**Wide microstrip in oxide: how C′ and Z₀ respond to change**

**Question**

Model line: strip of width w and zero thickness, height h above an infinite ground plane, w/h = 3. Perfect conductors. Uniform, lossless, nonmagnetic oxide fills all space above the ground plane; assumed relative permittivity 4. C′ is capacitance per length, Z₀ the characteristic impedance of the TEM wave.

Predict the sign and size of the change in C′ and Z₀ when, from this same starting point,
- A: w is doubled, h fixed;
- B: h is multiplied by 0.9, w fixed;
- C: the permittivity drops to an assumed 3, geometry fixed;
- D: the whole cross-section shrinks to half scale.

**Result to use**

For w ≫ h, with r = w/h:

C′ = ε f(r), f(r) = r + (2/π)[1 + ln(πr)], Z₀ = √(με)/C′,

up to terms in f that vanish as h/w → 0.

**Derivation**

1. One edge. Maxwell map, with ζ = u + iv and 0 ≤ v ≤ π:
 x + iy = (h/π)(1 + ζ + e^ζ).
 - v = 0 is the ground plane y = 0.
 - v = π is the plate y = h, x = (h/π)(1 + u − e^u) ≤ 0, with its edge at u = 0. Underside: u < 0. Top side: u > 0.
 - Potential φ = Vv/π. Charge per length on a piece of plate: εV|Δu|/π.

2. Charge from the edge to a distance s ≫ h:
 - underside: −u → πs/h + 1, charge εV(s/h + 1/π);
 - top side: u → ln(πs/h), charge (εV/π) ln(πs/h).

3. Underside of the strip. Two halves, s = w/2 each: εV(w/h + 2/π).

4. Top side of the strip. Far from the edges on the scale of h, the upper region sees a plane at V for |x| < w/2 and at 0 outside (x now from the strip centre). Its potential, with y now measured from that plane, is
 φ = (V/π)[arctan((x + w/2)/y) − arctan((x − w/2)/y)].
 Charge density −ε∂φ/∂y at y → 0⁺:
 (εV/π)[1/(w/2 + x) + 1/(w/2 − x)].
 From the centre to a distance s from one edge, h ≪ s ≪ w, this integrates to (εV/π) ln(w/s). Add the edge part from step 2: s cancels, leaving (εV/π) ln(πw/h) per half.

5. Sum of both sides, divided by V: C′ = ε f(r). For a TEM line L′C′ = με, so Z₀ = √(L′/C′) = √(με)/C′.

Starting point: f = 5.06, C′ = 179 pF/m, Z₀ = 37.2 Ω.

**Prediction by reasoning**

- A: the plate term r doubles; the edge term gains (2/π) ln 2, less than its own starting value. So C′ rises by less than a factor of 2, and Z₀ falls by less than half.
- B: smaller h means larger r, so C′ rises and Z₀ falls. For small changes δC′/C′ = −p δh/h, with p = (r + 2/π)/f(r). Since f(r) exceeds r + 2/π by (2/π) ln(πr) > 0 here, p < 1: the response is weaker than that of the plate term alone.
- C: C′ ∝ ε and Z₀ ∝ 1/√ε. C′ falls; Z₀ rises by a smaller factor than C′ falls.
- D: r and ε are unchanged, so C′ and Z₀ do not change.

**Prediction by calculation**

- A: f goes to 8.51. C′ rises by 67.9%; Z₀ falls by 40.5%, to 22.1 Ω.
- B: p = 0.718, so the first-order rise of C′ is 7.18%. The full formula gives a rise of 7.91%; Z₀ falls by 7.33%, to 34.5 Ω.
- C: C′ falls by 25%; Z₀ rises by 15.5%, to 42.9 Ω.
- D: zero change in both.

**Check at finite w/h**

The derivation assumed w ≫ h; the line has w/h = 3. Test it against the charge equation of the same model. With the image strip at −h, the total charge density σ (both sides) obeys, for |x| < w/2,

∫ σ(x′) ln[√((x − x′)² + 4h²)/|x − x′|] dx′ = 2πεV,

with x′ running over the strip. Numerical solution, C′ = (1/V)∫σ dx:

- w/h = 3: C′/ε = 5.40; the formula is 6.19% lower.
- w/h = 20: C′/ε = 23.4; the formula is 0.386% lower.
- A: C′ rises by 61.5%, Z₀ falls by 38.1%.
- B: C′ rises by 7.03%, Z₀ falls by 6.57%.
- C and D: same answers as before, since σ is proportional to ε and the equation keeps its form when all lengths scale together.

All signs stand. The formula overstates the sizes in A and B: its shortfall in C′/ε shrinks as w/h grows, which adds to the predicted rise.

w/h varies from 2 to 7 in the plot of C′/ε for the zero-thickness strip, a quantity that does not depend on the permittivity. The points are the numerical solutions for the starting line (w/h = 3), B (3.33) and A (6). They lie above the formula by a gap that narrows as w/h grows, while the plate term alone lies well below both.

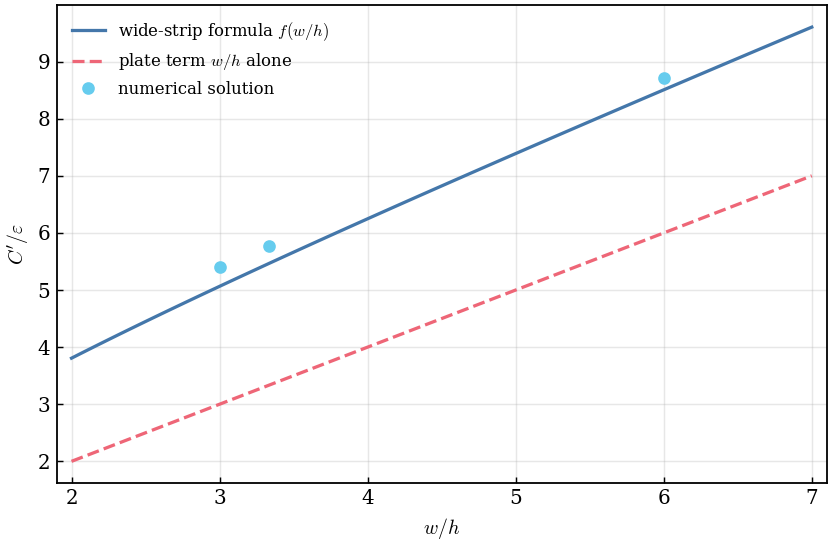

